\section*{Question}

A femtosecond pulse creates electron--hole pairs in the depletion layer of GaAs. The carriers separate, screen the surface field, and the LO mode starts to ring. I model the mode by
\begin{equation}
\ddot Q+2\gamma\dot Q+\omega_0^2Q=F(t).
\end{equation}
Why does a kick give a damped sine, while a force that switches on and decays at a rate $b$ gives something close to a minus cosine? And by what factor does a Gaussian pulse of intensity FWHM $t_p$ reduce the amplitude? I would like two derivations that do not lean on each other.

\section*{Answer}

Write $\Omega=\sqrt{\omega_0^2-\gamma^2}$ with $\gamma<\omega_0$, $\beta=b-\gamma$, and let the mode be at rest before the force acts. For $t>0$ the results are
\begin{equation}
F=J\,\delta(t):\qquad Q=\frac{J}{\Omega}\,e^{-\gamma t}\sin\Omega t ,
\end{equation}
\begin{equation}
F=F_0e^{-bt}\theta(t):\qquad Q=\frac{F_0}{\Omega^2+\beta^2}\Big[e^{-bt}-e^{-\gamma t}\Big(\cos\Omega t-\frac{\beta}{\Omega}\sin\Omega t\Big)\Big].
\end{equation}
After a Gaussian pulse centred at $t=0$, the oscillating part is multiplied by $S$, and $\Omega t$ in its sine and cosine becomes $\Omega(t-\tau)$, with the envelope $e^{-\gamma t}$ unchanged:
\begin{equation}
S=\exp\!\Big[-\frac{(\Omega^2-\gamma^2)\,t_p^2}{16\ln2}\Big],\qquad \tau=\frac{\gamma t_p^2}{8\ln 2}.
\end{equation}
For $\gamma\to0$ this becomes $S=\exp[-\Omega^2t_p^2/(16\ln2)]$ with $\tau=0$.

\subsection*{Where the force comes from}

Let $z$ be normal to a planar surface and point along the screening field, that is, against the built-in field. Let $Q$ be the change of the lattice polarisation along $z$, and $\delta E$ the change of the field. With $\omega_L$ and $\omega_T$ the LO and TO angular frequencies,
\begin{equation}
\ddot Q+2\gamma\dot Q+\omega_T^2Q=\varepsilon_0\varepsilon_\infty(\omega_L^2-\omega_T^2)\,\delta E .
\end{equation}
The separated carriers add a polarisation $P_c$. In planar geometry with no net current through the boundaries, the total displacement stays fixed, so $\varepsilon_0\varepsilon_\infty\delta E+Q+P_c=0$. Define the screening field $E_s=-P_c/(\varepsilon_0\varepsilon_\infty)$ and eliminate $\delta E$:
\begin{equation}
\ddot Q+2\gamma\dot Q+\omega_L^2Q=\varepsilon_0\varepsilon_\infty(\omega_L^2-\omega_T^2)\,E_s(t)\equiv F(t).
\end{equation}
Thus $\omega_0=\omega_L$. If screening sets in at once and relaxes at rate $b$, then $E_s=E_0e^{-bt}\theta(t)$, which is the decaying force. A field transient that is a delta function in time is the kick.

For a pulse with normalised intensity profile
\begin{equation}
g(t)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-t^2/2\sigma^2},\qquad \sigma^2=\frac{t_p^2}{8\ln2},
\end{equation}
let each slice of the pulse contribute in proportion to its intensity. By linearity the response is $Q_g(t)=\int g(t_0)\,Q(t-t_0)\,dt_0$, where $Q(t)=0$ for $t<0$.

\subsection*{Derivation 1: one complex amplitude in time}

Let $\lambda=-\gamma+i\Omega$. Since $\lambda+\lambda^*=-2\gamma$ and $\lambda\lambda^*=\omega_0^2$, the equation of motion factorises. Put $a=\dot Q-\lambda^*Q$. Then
\begin{equation}
\dot a=\lambda a+F,\qquad Q=\frac{\operatorname{Im}a}{\Omega},
\end{equation}
because $Q$ is real and $-\lambda^*=\gamma+i\Omega$. Starting from rest,
\begin{equation}
a(t)=\int_{-\infty}^{t}e^{\lambda(t-t')}F(t')\,dt'.
\end{equation}

\textbf{Kick.} Here $a=Je^{\lambda t}$, and its imaginary part divided by $\Omega$ is the damped sine.

\textbf{Decaying force.} The integral gives
\begin{equation}
a=F_0\,\frac{e^{\lambda t}-e^{-bt}}{\lambda+b}
=F_0\,\frac{(\beta-i\Omega)\,(e^{\lambda t}-e^{-bt})}{\Omega^2+\beta^2}.
\end{equation}
The imaginary part of the product in the numerator is
\begin{equation}
e^{-\gamma t}(\beta\sin\Omega t-\Omega\cos\Omega t)+\Omega e^{-bt}.
\end{equation}
Division by $\Omega$ yields the stated $Q$.

\textbf{Gaussian pulse.} The oscillation is carried by $e^{\lambda t}$ in both cases. Averaging over arrival times multiplies it by
\begin{equation}
\int_{-\infty}^{\infty}g(t_0)\,e^{-\lambda t_0}\,dt_0=e^{\lambda^2\sigma^2/2}
=e^{-(\Omega^2-\gamma^2)\sigma^2/2}\,e^{-i\gamma\Omega\sigma^2}.
\end{equation}
The modulus is $S$, and the phase turns $\Omega t$ into $\Omega(t-\tau)$ with $\tau=\gamma\sigma^2$. The term $e^{-bt}$ is multiplied by $e^{b^2\sigma^2/2}$ in the same way. Extending the integral beyond $t_0=t$ adds a contribution from the Gaussian tail, which vanishes faster than any exponential as $t\to\infty$.

\subsection*{Derivation 2: poles in frequency}

Use $\tilde F(\omega)=\int F(t)\,e^{i\omega t}dt$, and take $\gamma>0$ and $b>0$. Then
\begin{equation}
Q_g(t)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,
\frac{\tilde F(\omega)\,\tilde g(\omega)\,e^{-i\omega t}}{\omega_0^2-\omega^2-2i\gamma\omega},
\qquad \tilde g=e^{-\omega^2\sigma^2/2}.
\end{equation}
The denominator equals $-(\omega-\omega_+)(\omega-\omega_-)$ with $\omega_\pm=\pm\Omega-i\gamma$. Move the contour down to $\operatorname{Im}\omega=-\kappa$, below all poles. Each pole crossed contributes $-i$ times its residue. The integral left on the lower line is bounded by a constant times $e^{\kappa^2\sigma^2/2-\kappa t}$. For $\sigma=0$ and $t>0$ it vanishes as $\kappa\to\infty$; for $\sigma>0$ it decays in time at any chosen rate $\kappa$.

\textbf{Kick.} With $\tilde F=J$ and $\sigma=0$, the two poles give
\begin{equation}
Q=\frac{iJ}{2\Omega}\,e^{-\gamma t}\big(e^{-i\Omega t}-e^{i\Omega t}\big)=\frac{J}{\Omega}\,e^{-\gamma t}\sin\Omega t .
\end{equation}

\textbf{Decaying force.} Now $\tilde F=F_0/(b-i\omega)$, which equals $F_0/(\beta\mp i\Omega)$ at $\omega_\pm$. The phonon poles give
\begin{equation}
\frac{iF_0}{2\Omega}\,e^{-\gamma t}\Big[\frac{e^{-i\Omega t}}{\beta-i\Omega}-\frac{e^{i\Omega t}}{\beta+i\Omega}\Big]
=-\frac{F_0\,e^{-\gamma t}}{\Omega^2+\beta^2}\Big(\cos\Omega t-\frac{\beta}{\Omega}\sin\Omega t\Big).
\end{equation}
The third pole, $\omega=-ib$, belongs to the force. It gives $F_0e^{-bt}/(\omega_0^2+b^2-2\gamma b)$, and this denominator equals $\Omega^2+\beta^2$. The sum is the stated $Q$.

\textbf{Gaussian pulse.} Each residue acquires $\tilde g$ at its own pole. At the phonon poles,
\begin{equation}
\tilde g(\omega_\pm)=e^{-(\Omega^2-\gamma^2)\sigma^2/2}\,e^{\pm i\gamma\Omega\sigma^2},
\end{equation}
so $e^{\mp i\Omega t}$ becomes $S\,e^{\mp i\Omega(t-\tau)}$. The reduction $S$ is the modulus of the Fourier transform of the intensity profile, evaluated at the complex phonon frequency.

\subsection*{From minus cosine to sine}

Let $\phi=\arctan(\beta/\Omega)$. The oscillating part for a decaying force is
\begin{equation}
Q_{\rm osc}=-\frac{F_0}{\Omega\sqrt{\Omega^2+\beta^2}}\,e^{-\gamma t}\cos(\Omega t+\phi).
\end{equation}
For $b\to0$ the force is a step. The mode then rings about the new equilibrium $F_0/\omega_0^2$, and $\phi\to-\arctan(\gamma/\Omega)$, which vanishes with $\gamma$. For $b\to\infty$ at fixed $J=F_0/b$, $\phi\to\pi/2$ and the kick result returns.

The lattice contributes the field $-Q/(\varepsilon_0\varepsilon_\infty)$. Relative to $E_0$, its oscillation has the initial amplitude
\begin{equation}
r=\frac{\omega_L^2-\omega_T^2}{\Omega\sqrt{\Omega^2+\beta^2}},
\end{equation}
and $Sr$ for the Gaussian pulse, where the envelope $e^{-\gamma t}$ is referred to the pulse centre.

For GaAs, take the compiled wavenumbers 293 cm$^{-1}$ (LO) and 271 cm$^{-1}$ (TO), both listed by Peng Han (2011), and $\omega=2\pi c\tilde\nu$. Assume $\gamma=$ 0.2 ps$^{-1}$, $t_p=$ 30 fs and the three values of $b$ in the table. The period $2\pi/\Omega$ is 114 fs and $S=$ 0.781. Replacing $\Omega^2-\gamma^2$ by $\Omega^2$ in $S$ would lower it by 3.25 parts per million.

\begin{center}
\begin{tabular}{cccc}
$b$ (ps$^{-1}$) & $\phi$ (degrees) & $r$ (\%) & $Sr$ (\%)\\
\hline
2 & 1.87 & 14.4 & 11.3\\
20 & 19.7 & 13.6 & 10.6\\
200 & 74.6 & 3.85 & 3.01
\end{tabular}
\end{center}

In this model, for excitation at a single instant, the slowest of the three relaxations leaves the phase 1.87 degrees from a minus cosine, and the fastest leaves it 15.4 degrees from a sine.

The passage from minus cosine to sine follows from $\phi=\arctan(\beta/\Omega)$, plotted here against $b$ for the GaAs mode with $\gamma=$ 0.2 ps$^{-1}$ held fixed. The phase stays close to that of a minus cosine while $b\ll\Omega$ and reaches 45 degrees at $b=\Omega+\gamma=$ 55.4 ps$^{-1}$. For still faster relaxation it approaches 90 degrees, the sine produced by a kick.

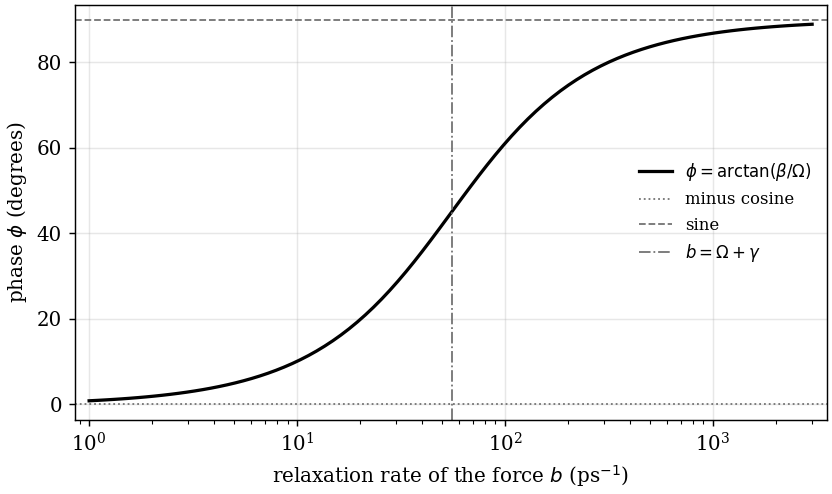

\subsection*{What each route assumes}

\textbf{Both routes} take a linear mode with constant $\omega_0$ and $\gamma<\omega_0$, in planar geometry. The screening field is prescribed: it sets in at once for each slice of the pulse, is proportional to the intensity of that slice, and is not altered by the phonon. The pulse formulas hold after the pulse, up to the vanishing remainders given above.

\textbf{Derivation 1} assumes rest before the force and integrates forward. It covers $\gamma=0$ and $b=0$ directly. For the pulse it needs the averages of $e^{-\lambda t_0}$ and $e^{bt_0}$ over $g$ to exist, as they do for a Gaussian.

\textbf{Derivation 2} assumes $\gamma>0$ and $b>0$, so that every pole lies below the real axis; rest before the force then follows from the pole positions. It also needs $\tilde g$ to be analytic down to the shifted contour. The cases $\gamma=0$ and $b=0$ follow as limits of its results.